# Thomson amplitude and anomalous moment from right-angle Compton data

**Lecturer:** A Cu Kα beam, with photon energy taken as $\omega=$ 8 keV, is scattered through $\theta=90^\circ$ by free electrons at rest. They are our model for the nearly free electrons of beryllium, with binding and motion left out and a spin polarisation imposed, so the results belong to the model. The photon arrives along the unit vector $\mathbf n$ and leaves along $\mathbf n'$. Define the asymmetry $Y=(d\sigma_+-d\sigma_-)/(d\sigma_++d\sigma_-)$, where the subscript is the sign of the incident helicity and final polarisations are summed. These readings are made up for the exercise, and their errors are independent.

| Quantity | Reading | Standard error $u$ |
|---|---|---|
| Spin-averaged $d\sigma/d\Omega$, called $\Sigma$ (cm²/sr) | 3.851 × 10⁻²⁶ | 2 × 10⁻²⁹ |
| $Y_L$, spin along $\mathbf n$ (ppm) | 10.8 | 0.4 |
| $Y_T$, spin along $\mathbf n'$ (ppm) | −9132 | 4 |
| Offset $\delta\theta$ from $90^\circ$ (rad) | 0 | 1 × 10⁻⁵ |
| Tilt $\psi$ of the spin towards $\mathbf n'$ in the $Y_L$ run (rad) | 0 | 2 × 10⁻⁵ |

Find three parameters: the length $r$ that sets the scale of the amplitude, the anomaly $a$ in $g=2(1+a)$, and the product $P$ of the photon's circular polarisation and the electron's spin polarisation, which is the same in both runs.

**Student:** At one loop there are self-energy, vertex and box diagrams, functions of energy and angle that need regularising. Why should $r$ and $a$ describe all that?

## Zero frequency

**Lecturer:** Use Gaussian units with $\hbar=c=1$ and charge $q$, so that $q^2=\alpha$. We expand in $x=\omega/m$, here 0.0157. Regularise in a gauge-invariant way, and for now give the loop photon a small mass. The full inverse electron propagator has the form $F(p^2)\,\gamma\cdot p-G(p^2)$. On-shell renormalisation makes $q$ the measured charge and puts the pole at the measured mass $m$, so $G=mF$ at $p^2=m^2$.

By the Ward identity, attaching photons of zero momentum amounts to shifting the momentum by a constant potential, $\mathbf p\to\mathbf p-q\mathbf A$. For $\mathbf p=0$ this gives $p^2=(p^0)^2-q^2A^2$. In the Dirac basis the diagonal blocks are $Fp^0-G$ and $-Fp^0-G$, and the off-diagonal ones are $\pm Fq\,\boldsymbol\sigma\cdot\mathbf A$. Eliminating the lower components gives the pole condition

$$Fp^0-G-\frac{F^2q^2A^2}{Fp^0+G}=0 .$$

Put $p^0=m+\varepsilon$ and $D=mF'-G'$, with primes denoting derivatives with respect to $p^2$ at $m^2$. To first order in $\varepsilon$ and $A^2$,

$$(F+2mD)\,\varepsilon=\Big(\frac{F}{2m}+D\Big)q^2A^2 .$$

**Student:** Where are my diagrams in that?

**Lecturer:** The term $F/2m$ is two corrected vertices, $F$ each, joined by the corrected propagator $1/(2mF)$. The term $D$ is the irreducible two-photon vertex, which at one loop is the box. The factor on the left is the self-energy correction of the external legs. The right bracket is the left one divided by $2m$, so

$$\varepsilon=\frac{q^2A^2}{2m}$$

whatever $F$ and $G$ are. This is the tree-level coupling. It gives the Thomson amplitude $-(\alpha/m)\,\mathbf e'^*\cdot\mathbf e$ for incident and scattered polarisations $\mathbf e$ and $\mathbf e'$, and the regulator has dropped out.

## First order in the frequency

**Student:** The box could still bring in a new constant at order $\omega$.

**Lecturer:** With the photon mass in place, the loops can be expanded in local terms that respect gauge invariance, parity and time reversal. Terms quadratic in the fields $\mathbf E$ and $\mathbf B$ start at $\omega^2$. For transverse waves, with $\boldsymbol\pi=\mathbf p-q\mathbf A$, what remains is

$$H=\frac{\boldsymbol\pi^2}{2m}-\frac{q(1+a)}{2m}\,\boldsymbol\sigma\cdot\mathbf B-\frac{q(1+2a)}{8m^2}\,\boldsymbol\sigma\cdot(\mathbf E\times\boldsymbol\pi-\boldsymbol\pi\times\mathbf E).$$

Lorentz invariance fixes the last coefficient: $2(1+a)$ comes from the magnetic field in the moving frame and $-1$ from the Thomas precession.

Take waves $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$ and $\mu=\cos\theta$. Normalise the amplitude by $d\sigma/d\Omega=(\omega'/\omega)^2|f|^2$, where $\omega'=\omega/[1+x(1-\mu)]$. With $\mathbf s=\mathbf n\times\mathbf e$ and $\mathbf s'=\mathbf n'\times\mathbf e'$, perturbation theory in $H$ gives

$$f=-\frac{\alpha}{m}\Big[\mathbf e'^*\cdot\mathbf e-\frac{ix}{2}\,\boldsymbol\sigma\cdot\mathbf W\Big],$$

$$\mathbf W=(1+2a)\,\mathbf e'^*\times\mathbf e-(1+a)^2\,\mathbf s'^*\times\mathbf s-(1+a)\big[(\mathbf n\cdot\mathbf e'^*)\,\mathbf s-(\mathbf n'\cdot\mathbf e)\,\mathbf s'^*\big].$$

The first term of $\mathbf W$ is the $\mathbf E\times\mathbf A$ part of the spin–orbit coupling. The second comes from two magnetic vertices, whose two time orders have denominators $\pm\omega$ and leave a commutator of Pauli matrices. The third combines a magnetic vertex with the $\mathbf p\cdot\mathbf A$ vertex acting on the recoil momentum. This is the low-energy theorem of Low, Gell-Mann and Goldberger: charge, mass and $a$ fix the linear term.

**Student:** But the photon is massless. The optical theorem then demands a forward imaginary part linear in $\omega$, and your $f$ has none.

**Lecturer:** It has to be added, from loops of soft photons. In Coulomb gauge each transverse-photon vertex of $H$ carries at least one factor $1/m$, so the soft loop of order $\alpha^2/m^2$ has two $A^2$ vertices. Apart from a constant, already absorbed in $m$, it is proportional to

$$\omega^2\,\mathbf e'^*\cdot\mathbf e\int_0^\infty\frac{d\nu}{\nu^2-\omega^2-i0}.$$

The principal value is zero, so the term is imaginary. The optical theorem, $\operatorname{Im}f=\omega\sigma_0/4\pi$ with the Thomson cross-section $\sigma_0=8\pi\alpha^2/3m^2$, fixes its size: the Thomson term is multiplied by $1-2i\alpha x/3$.

This addition is in quadrature with the Thomson term and does not interfere with it. The interference with $\boldsymbol\sigma\cdot\mathbf W$ vanishes in the spin average. The spin-averaged cross-section therefore has no correction of relative order $\alpha$ or $\alpha x$. By dimensions, the next power of $1/m$ brings $\alpha x^2$ times logarithms. The infrared divergence among these cancels against unresolved soft emission, by the Bloch–Nordsieck theorem.

**Student:** Dimensions don't produce a logarithm. Can you derive one?

**Lecturer:** Take the subtracted dispersion relation for the spin-averaged forward amplitude,

$$\operatorname{Re}f=-\frac{\alpha}{m}+\frac{\omega^2}{2\pi^2}\,\mathrm{PV}\!\int_0^\infty\frac{\sigma(\nu)\,d\nu}{\nu^2-\omega^2}.$$

The Klein–Nishina total cross-section begins as $\sigma=\sigma_0(1-2\nu/m+\dots)$. The constant integrates to zero. The linear term contributes $-(2\sigma_0/m)\ln(1/x)$ to the integral, from the range $\omega\ll\nu\ll m$. Hence

$$\operatorname{Re}f=-\frac{\alpha}{m}\Big\{1+\frac{8\alpha}{3\pi}x^2\Big[\ln\frac1x+O(1)\Big]\Big\}.$$

The logarithmic term changes the forward cross-section by the fraction $(16\alpha/3\pi)\,x^2\ln(1/x)$, which is 1.3 × 10⁻⁵ at our energy. Our model keeps the relative orders $\alpha$ and $\alpha x$ and drops $\alpha x^2$.

## From amplitude to readings

**Student:** Why scatter at a right angle, when $\mathbf W$ is simplest in the forward direction?

**Lecturer:** For $\mathbf n'=\mathbf n$ the square bracket in $\mathbf W$ vanishes and $\mathbf s'^*\times\mathbf s=\mathbf e'^*\times\mathbf e$. Since $1+2a-(1+a)^2=-a^2$, the linear spin term is

$$f_{\rm spin}=-\frac{\alpha a^2\omega}{2m^2}\;i\,\boldsymbol\sigma\cdot(\mathbf e'^*\times\mathbf e).$$

The anomaly starts at order $\alpha$, so this term is of order $\alpha^3$ and is absent at one loop. It also hides the sign of $a$.

At a general angle, take $\mathbf e=(\mathbf e_1+ih\,\mathbf e_2)/\sqrt2$, with orthonormal $\mathbf e_1,\mathbf e_2$, $\mathbf e_1\times\mathbf e_2=\mathbf n$ and helicity $h=\pm1$. Let $\boldsymbol\zeta=\langle\boldsymbol\sigma\rangle$. The interference term in $|f|^2$ is $(\alpha/m)^2x\operatorname{Im}[(\mathbf e'\cdot\mathbf e^*)\,\boldsymbol\zeta\cdot\mathbf W]$. Summing over $\mathbf e'$ replaces $\mathbf e'^*$ in $\mathbf W$ by the part of $\mathbf e^*$ perpendicular to $\mathbf n'$. The imaginary parts of the three vectors in $\mathbf W$ then become $h/2$ times $\mathbf n+\mu\mathbf n'$, $\mu\mathbf n+\mathbf n'$ and $(1-\mu^2)\mathbf n$. Thus

$$\frac{d\sigma}{d\Omega}=\frac{r^2}{2}\Big(\frac{\omega'}{\omega}\Big)^2\big[1+\mu^2+hx\,\boldsymbol\zeta\cdot\mathbf V\big],$$

$$\mathbf V=(1+2a)(\mathbf n+\mu\mathbf n')-(1+a)^2(\mu\mathbf n+\mathbf n')-(1+a)(1-\mu^2)\,\mathbf n .$$

The theorem predicts $r=\alpha/m$, and we leave $r$ free to test it. At $90^\circ$,

$$\mathbf V=a\,\mathbf n-(1+a)^2\,\mathbf n',$$

so $Y_L$ is proportional to $a$ itself.

**Student:** Yet $x$ is larger than $\alpha$. Won't tree-level terms of order $x^2$ swamp a signal of order $ax$?

**Lecturer:** At tree level the Klein–Nishina formula for a polarised electron gives the square bracket of the cross-section at any energy:

$$\frac{\omega}{\omega'}+\frac{\omega'}{\omega}-1+\mu^2-h(1-\mu)\,\boldsymbol\zeta\cdot\frac{\mu\omega\,\mathbf n+\omega'\mathbf n'}{m}.$$

At $\mu=0$ the spin term has no component along $\mathbf n$, so the tree diagrams contribute nothing to $Y_L$. In $Y_T$ they replace $x$ by $\tilde x=x/(1+x+x^2)$. We use $\tilde x$ in both asymmetries, which alters the terms containing $a$ at the order $\alpha x^2$ that we have dropped. The model is

$$\Sigma=\frac{r^2}{2}\,\frac{1+x+x^2}{(1+x)^3},\qquad Y_L=P\tilde x\,a,\qquad Y_T=-P\tilde x\,(1+a)^2 .$$

## Inversion and errors

**Student:** Then $\Sigma$ gives $r$, and $P$ cancels in

$$R=-\frac{Y_L}{Y_T}=\frac{a}{(1+a)^2},$$

which is 0.001183. But $R$ is unchanged under $a\to1/a$, so there are two solutions.

**Lecturer:** The large root is 844. It would make $ax$ equal to 13, against our premise that the linear term is a small correction. We keep the small root:

$$a=\frac{2R}{1-2R+\sqrt{1-4R}},\qquad P=-\frac{Y_T}{\tilde x(1+a)^2},\qquad r=\sqrt{\frac{2\Sigma(1+x)^3}{1+x+x^2}} .$$

**Student:** The signal is the departure from a zero that depends on geometry. A misaligned detector could fake it.

**Lecturer:** That is why the angles are in the table. Work to first order in the errors, with each coefficient taken to lowest order in $a$ and $x$. For $a=0$ we have $\mathbf V=-(1-\mu)(\mu\mathbf n+\mathbf n')$, and an offset gives $\mu=-\delta\theta$. The component of $\mathbf V$ along $\mathbf n$ becomes $2\,\delta\theta$, and the transverse one becomes $-(1+\delta\theta)$. A tilt mixes the fraction $\psi$ of the transverse component into $Y_L$. Since $da/dR=(1+a)^3/(1-a)$ is 1 at this order, the inferred values shift by

$$\delta a=-\frac{\delta Y_L+R\,\delta Y_T}{Y_T}+2\,\delta\theta-\psi,$$

$$\frac{\delta P}{P}=\frac{\delta Y_T}{Y_T}+\delta\theta-2\,\delta a,\qquad\frac{\delta r}{r}=\frac{\delta\Sigma}{2\Sigma}.$$

Insert $\delta a$ into $\delta P$ before squaring, because both contain $\delta\theta$. The independent errors then add in quadrature:

$$u_a^2=\frac{u_L^2+R^2u_T^2}{Y_T^2}+4u_\theta^2+u_\psi^2,$$

$$\frac{u_P^2}{P^2}=\frac{u_T^2+4u_L^2}{Y_T^2}+9u_\theta^2+4u_\psi^2,\qquad\frac{u_r}{r}=\frac{u_\Sigma}{2\Sigma}.$$

Within the model, the readings give:

| Parameter | Value | Standard error |
|---|---|---|
| $r$ (cm) | 2.8184 × 10⁻¹³ | 7 × 10⁻¹⁷ |
| $a$ | 0.00119 | 0.00005 |
| $P$ | 0.5912 | 0.0003 |

**Student:** So a better reading of $Y_L$ would sharpen $a$?

**Lecturer:** Down to a floor. That reading supplies 71 percent of the variance of $a$. With error-free asymmetries, the angles would still leave $\sqrt{4u_\theta^2+u_\psi^2}=$ 2.8 × 10⁻⁵. An unnoticed offset $\delta\theta=a/2$, or 5.9 × 10⁻⁴ rad, would imitate the whole signal.

Compare an electron with the inferred $a=$ 0.00119 and one with $a=0$: the plot shows $Y_L\approx P\tilde x\,(a+2\,\delta\theta)$ for each against the offset, at $\omega=$ 8 keV, $P=$ 0.5912 and $\psi=0$. The two lines are parallel, and the first meets the reading of 10.8 ppm at exactly $90^\circ$, where the second passes through zero. Without an anomaly the reading is reached only at $\delta\theta=a/2$, which is 59 times the standard error of the angle.

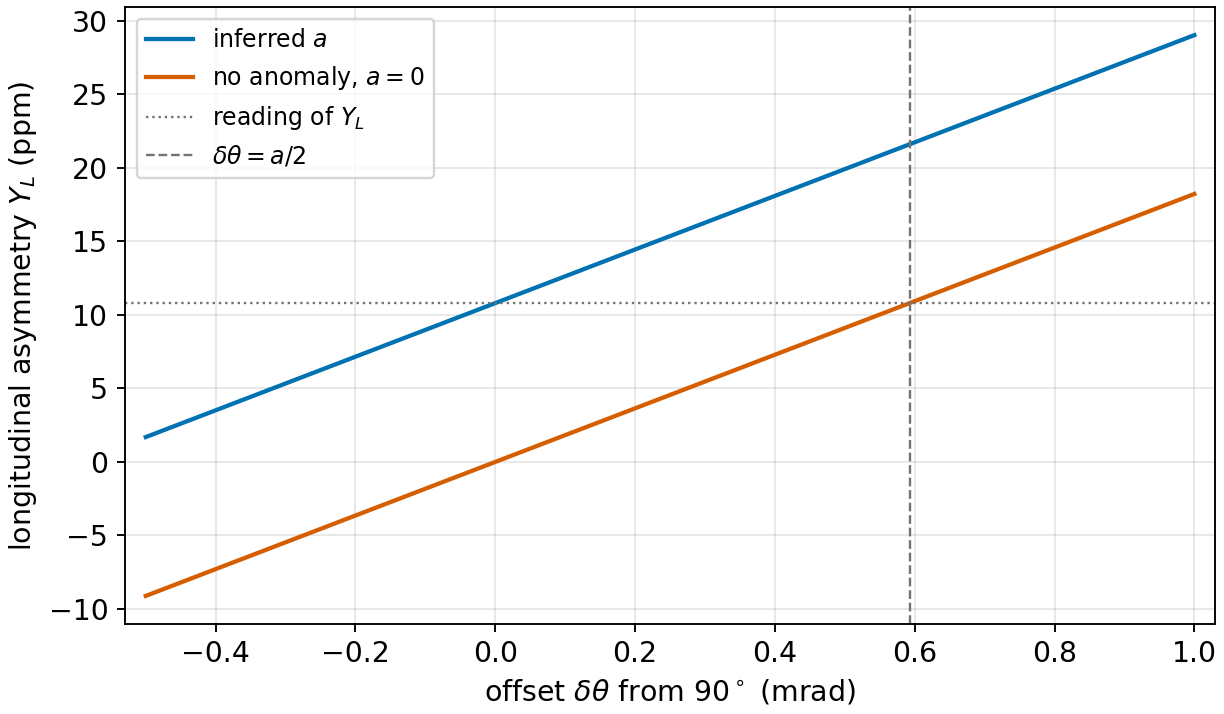

**Student:** And do these numbers distinguish the theorem from a generic correction of order $\alpha$?

**Lecturer:** They do. The ratio of $r$ to $\alpha/m$ differs from 1 by 0.00015 ± 0.00026, which is zero within one standard error. A relative increase of the Thomson amplitude by $\alpha/\pi$ would lie 8.4 standard errors from the result.

The same data do show the loop: $a=0$ lies 23 standard errors away, while Schwinger's one-loop value $a=\alpha/2\pi=$ 0.001161 lies 0.5 of a standard error away. The inferred $a$ also fixes the linear forward spin term. Its size relative to the Thomson amplitude is $a^2x/2=$ 1.1 × 10⁻⁸, with a relative error $2u_a/a$ of 9 percent.